\section*{XX chain: free fermions from pseudospins}

\subsection*{Model and results}

Take a model of the pseudospin chains in praseodymium ethylsulfate. Each of the $N$ sites has two states, described by a pseudospin 1/2, and neighbours are assumed to be coupled through the transverse components alone:
\begin{equation}
H = J\sum_j \left(S^x_jS^x_{j+1}+S^y_jS^y_{j+1}\right) - h\sum_j S^z_j ,\qquad J>0 .
\label{eq:H}
\end{equation}
The operators $S^\alpha$ are dimensionless, $h$ is the energy splitting of an uncoupled site, lengths are counted in sites and $k$ is a phase per site. With $S^\pm=S^x\pm iS^y$ each bond term equals $\frac{J}{2}(S^+_jS^-_{j+1}+S^-_jS^+_{j+1})$, so an up spin hops with amplitude $J/2$.

Both routes below lead to
\begin{equation}
\varepsilon_k = J\cos k - h
\label{eq:disp}
\end{equation}
and, for $N\to\infty$, to these four results:
\begin{itemize}
\item ground-state energy at $h=0$: $E_0/N=-J/\pi$;
\item magnetisation at $T=0$: $m=\langle S^z\rangle=\frac{1}{\pi}\arcsin(h/J)$ for $|h|\le J$, with saturation at $h=J$;
\item heat capacity per site at constant $h$, to leading order as $T\to0$ for $|h|<J$: $C=\pi k_B^2T/(3v)$, with $v=\sqrt{J^2-h^2}$;
\item correlation at $T=0$, $h=0$: $\langle S^z_0S^z_r\rangle=-1/(\pi r)^2$ for odd $r$, and zero for even $r\neq0$.
\end{itemize}

\subsection*{Route 1: operators on an open chain}

\paragraph{Mapping.} Let the chain have ends at sites 1 and $N$, and let $n_j=S^+_jS^-_j=S^z_j+\frac12$ count up spins. Define
\begin{equation}
c_j=\Big[\prod_{l<j}(1-2n_l)\Big]S^-_j .
\label{eq:jw}
\end{equation}
Spin operators on different sites commute. For $i<j$, however, the string in $c_j$ contains $1-2n_i$, which anticommutes with $S^\pm_i$. Hence $\{c_i,c_j^\dagger\}=\delta_{ij}$ and $\{c_i,c_j\}=0$. Since each string squares to one, $c_j^\dagger c_j=n_j$. On a bond, one string factor survives:
\begin{equation}
S^+_jS^-_{j+1}=c_j^\dagger(1-2n_j)c_{j+1}=c_j^\dagger c_{j+1},
\end{equation}
because $c_j^\dagger n_j=0$. The Hamiltonian is therefore quadratic:
\begin{equation}
H=\frac J2\sum_{j=1}^{N-1}\left(c_j^\dagger c_{j+1}+c_{j+1}^\dagger c_j\right)-h\sum_{j=1}^{N} c_j^\dagger c_j+\frac{Nh}{2}.
\end{equation}

\paragraph{Modes.} The orbitals $\phi_k(j)=\sqrt{2/(N+1)}\,\sin kj$ with $k=\pi q/(N+1)$, $q=1,\dots,N$, vanish at $j=0$ and $j=N+1$. They satisfy $\frac J2[\phi_k(j+1)+\phi_k(j-1)]=J\cos k\,\phi_k(j)$. Thus $H=\sum_k\varepsilon_k n_k+Nh/2$, with $\varepsilon_k$ from \eqref{eq:disp} and $n_k=0,1$.

\paragraph{Energy and magnetisation.} At $T=0$ the modes with $\varepsilon_k<0$ are filled, that is $k_F<k<\pi$ with $k_F=\arccos(h/J)$. For $N\to\infty$ the sum over modes becomes $N\int_0^\pi dk/\pi$, so
\begin{equation}
\frac{E_0}{N}=\frac h2+\int_{k_F}^{\pi}\frac{dk}{\pi}(J\cos k-h)
=-\frac1\pi\left[\sqrt{J^2-h^2}+h\arcsin\frac hJ\right].
\label{eq:e0}
\end{equation}
At $h=0$ this is $-J/\pi$. Since $H$ contains $-h\sum_jS^z_j$, the magnetisation is $m=-\partial(E_0/N)/\partial h=\frac1\pi\arcsin(h/J)$. At $h=J$ all modes are filled and $m=\frac12$.

\paragraph{Heat capacity.} The partition function factorises as $Z=e^{-\beta Nh/2}\prod_k(1+e^{-\beta\varepsilon_k})$, with $\beta=1/(k_BT)$. Two derivatives of $\ln Z$ with respect to $\beta$ give
\begin{equation}
C=k_B\int_0^\pi\frac{dk}{\pi}\,\frac{(\beta\varepsilon_k)^2}{4\cosh^2(\beta\varepsilon_k/2)} .
\label{eq:cfull}
\end{equation}
As $T\to0$ the integrand concentrates at $k_F$, where $|d\varepsilon_k/dk|=J\sin k_F=v$. Substituting $x=\beta\varepsilon_k$ yields
\begin{equation}
C=\frac{k_B^2T}{\pi v}\int_{-\infty}^{\infty}\frac{x^2\,dx}{4\cosh^2(x/2)}
=\frac{k_B^2T}{\pi v}\,\frac{\pi^2}{3}=\frac{\pi k_B^2T}{3v}.
\end{equation}

\paragraph{Correlation.} Let $G_{ij}=\langle c_i^\dagger c_j\rangle$. Wick's theorem for a filled set of modes gives, for $i\ne j$,
\begin{equation}
\langle n_in_j\rangle-\langle n_i\rangle\langle n_j\rangle=G_{ij}\langle c_ic_j^\dagger\rangle=-|G_{ij}|^2 .
\end{equation}
With $j=i+r$ and $N\to\infty$,
\begin{equation}
G_{ij}=\int_{k_F}^{\pi}\frac{dk}{\pi}\left[\cos kr-\cos k(2i+r)\right]
=-\frac{\sin k_Fr}{\pi r}+\frac{\sin k_F(2i+r)}{\pi(2i+r)} .
\end{equation}
Far from the end, $i\to\infty$, the second term vanishes. Therefore
\begin{equation}
\langle S^z_0S^z_r\rangle=m^2-\frac{\sin^2k_Fr}{(\pi r)^2}.
\label{eq:corr}
\end{equation}
At $h=0$, $m=0$ and $k_F=\pi/2$, which gives the stated result for odd and even $r$.

\subsection*{Route 2: spin wavefunctions on a ring}

\paragraph{Eigenstates.} Close the chain into a ring with even $N$ and use no fermion operators. The number $M$ of up spins is conserved. Let $\psi(x_1,\dots,x_M)$ be the amplitude for up spins at $x_1<\dots<x_M$. Then
\begin{equation}
E\psi=\frac J2\sum_{l=1}^{M}\left[\psi(\dots,x_l+1,\dots)+\psi(\dots,x_l-1,\dots)\right]-h\left(M-\frac N2\right)\psi,
\label{eq:hop}
\end{equation}
where hops onto occupied sites are left out. Try
\begin{equation}
\psi=\det\left[\frac{e^{ik_ax_l}}{\sqrt N}\right]_{a,l=1}^{M},\qquad e^{ik_aN}=(-1)^{M-1}.
\label{eq:det}
\end{equation}
The determinant vanishes when two positions coincide, so the forbidden hops may be restored in \eqref{eq:hop} without changing it. A hop from site $N$ to site 1 moves the last column past $M-1$ others. The resulting sign is cancelled by the condition on $k_a$. Each plane wave then contributes $J\cos k_a$, and $E=\sum_a\varepsilon_{k_a}+Nh/2$.

Determinants built from different momentum sets are orthonormal. There are $\binom NM$ sets, which equals the number of spin configurations, so the eigenstates are complete.

\paragraph{Energy and magnetisation.} The lowest state for given $M$ takes the allowed momenta nearest to $\pi$, namely $k_a=\pi+\frac{2\pi}{N}\left(a-\frac{M+1}{2}\right)$. Summing the cosines gives
\begin{equation}
E_M=-J\,\frac{\sin(\pi M/N)}{\sin(\pi/N)}-h\left(M-\frac N2\right).
\label{eq:em}
\end{equation}
At $h=0$ the minimum is at $M=N/2$, and $E_0/N=-J/[N\sin(\pi/N)]\to-J/\pi$.

In a field, let $\nu=M/N$. For $N\to\infty$ the energy per site is
\begin{equation}
e(\nu)=-\frac J\pi\sin\pi\nu-h\left(\nu-\frac12\right).
\end{equation}
It is convex on $0\le\nu\le1$. Setting $e'(\nu)=0$ gives $\cos\pi\nu=-h/J$, hence $m=\nu-\frac12=\frac1\pi\arcsin(h/J)$. For $h\geq J$ the minimum lies at $\nu=1$, which is saturation.

\paragraph{Heat capacity.} A momentum cell of width $\Delta k$ holds $N\Delta k/2\pi$ allowed values. Let a fraction $f(k)$ be used. Counting the choices with Stirling's formula gives the free energy per site
\begin{equation}
F[f]=\frac h2+\int_{-\pi}^{\pi}\frac{dk}{2\pi}\left\{\varepsilon_kf+k_BT\left[f\ln f+(1-f)\ln(1-f)\right]\right\}.
\end{equation}
Even and odd $M$ have the same density of allowed momenta and share this functional. Its minimum is $f=1/(e^{\beta\varepsilon_k}+1)$. As $T\to0$ the entropy comes from the two points where $\varepsilon_k=0$:
\begin{equation}
s=\frac{k_B^2T}{\pi v}\int_{-\infty}^{\infty}dx\left[\ln(1+e^{-x})+\frac{x}{e^x+1}\right]=\frac{\pi k_B^2T}{3v}.
\end{equation}
The density of states is smooth at $\varepsilon_k=0$ for $|h|<J$, so the low-temperature expansion may be differentiated term by term. Then $C=T\,\partial s/\partial T=\pi k_B^2T/(3v)$ to leading order.

\paragraph{Correlation.} To find $\langle n_xn_y\rangle$ for $x\ne y$, fix two up spins there and sum $|\psi|^2$ over the others. Orthonormality leaves two kinds of term: the same orbital assignment in $\psi$ and $\psi^*$, or one with the orbitals at $x$ and $y$ exchanged. With $r=|x-y|$,
\begin{equation}
\langle n_xn_y\rangle=\left(\frac MN\right)^2-\left|\frac1N\sum_{a=1}^{M}e^{ik_ar}\right|^2
=\left(\frac MN\right)^2-\frac{\sin^2(\pi Mr/N)}{N^2\sin^2(\pi r/N)} .
\end{equation}
At $h=0$, $M=N/2$ and
\begin{equation}
\langle S^z_0S^z_r\rangle=-\frac{\sin^2(\pi r/2)}{N^2\sin^2(\pi r/N)}\;\longrightarrow\;-\frac{1}{(\pi r)^2}\quad(r\ \text{odd},\ N\to\infty),
\end{equation}
while even $r\ne0$ gives zero.

\subsection*{Worked numbers}

For the model, use an assumed coupling $J/k_B=$ 4 K and an assumed splitting $h/k_B=$ 2.4 K. The magnetisation at $T=0$ is $m=$ 0.205. At $T=$ 0.05 K the linear law gives 0.1360 J/(mol K) per mole of sites, and the integral \eqref{eq:cfull} gives 0.1367 J/(mol K).

The heat capacity per mole of sites is plotted against temperature, from the integral \eqref{eq:cfull} and from the linear law, with $J/k_B=$ 4 K and $h/k_B=$ 2.4 K held fixed. The two curves merge at low temperature. On warming, the full result first rises above the straight line and then falls below it.

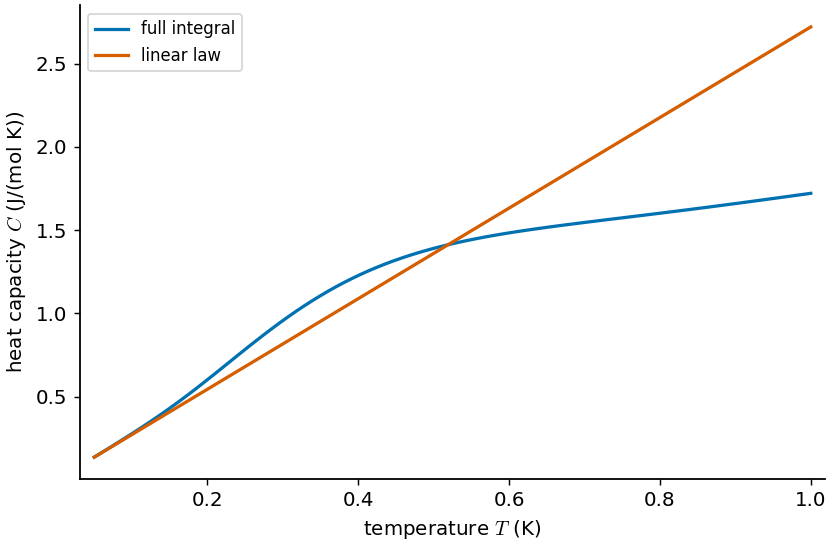

With $h$ set to zero, the same coupling gives $E_0/(Nk_B)=$ −1.27 K, and the nearest-neighbour correlation is −0.101.

\subsection*{What each route assumes}

\paragraph{Both routes.} The coupling is uniform, transverse and between nearest neighbours, with $J>0$. The limit $N\to\infty$ is taken before $T\to0$. The linear heat capacity also requires $|h|<J$, so that $v>0$.

\paragraph{Route 1.} The chain is open, so no bond joins its ends and one set of modes serves all values of $M$. Wick's theorem applies because the Hamiltonian is quadratic in the fermions. The correlation is taken far from the ends.

\paragraph{Route 2.} The chain is a ring with even $N$, and $M$ is conserved. The determinant solves the hopping problem because a nearest-neighbour hop cannot carry one up spin past another. The thermal part assumes that the most numerous momentum distribution at given energy cost determines the free energy per site as $N\to\infty$.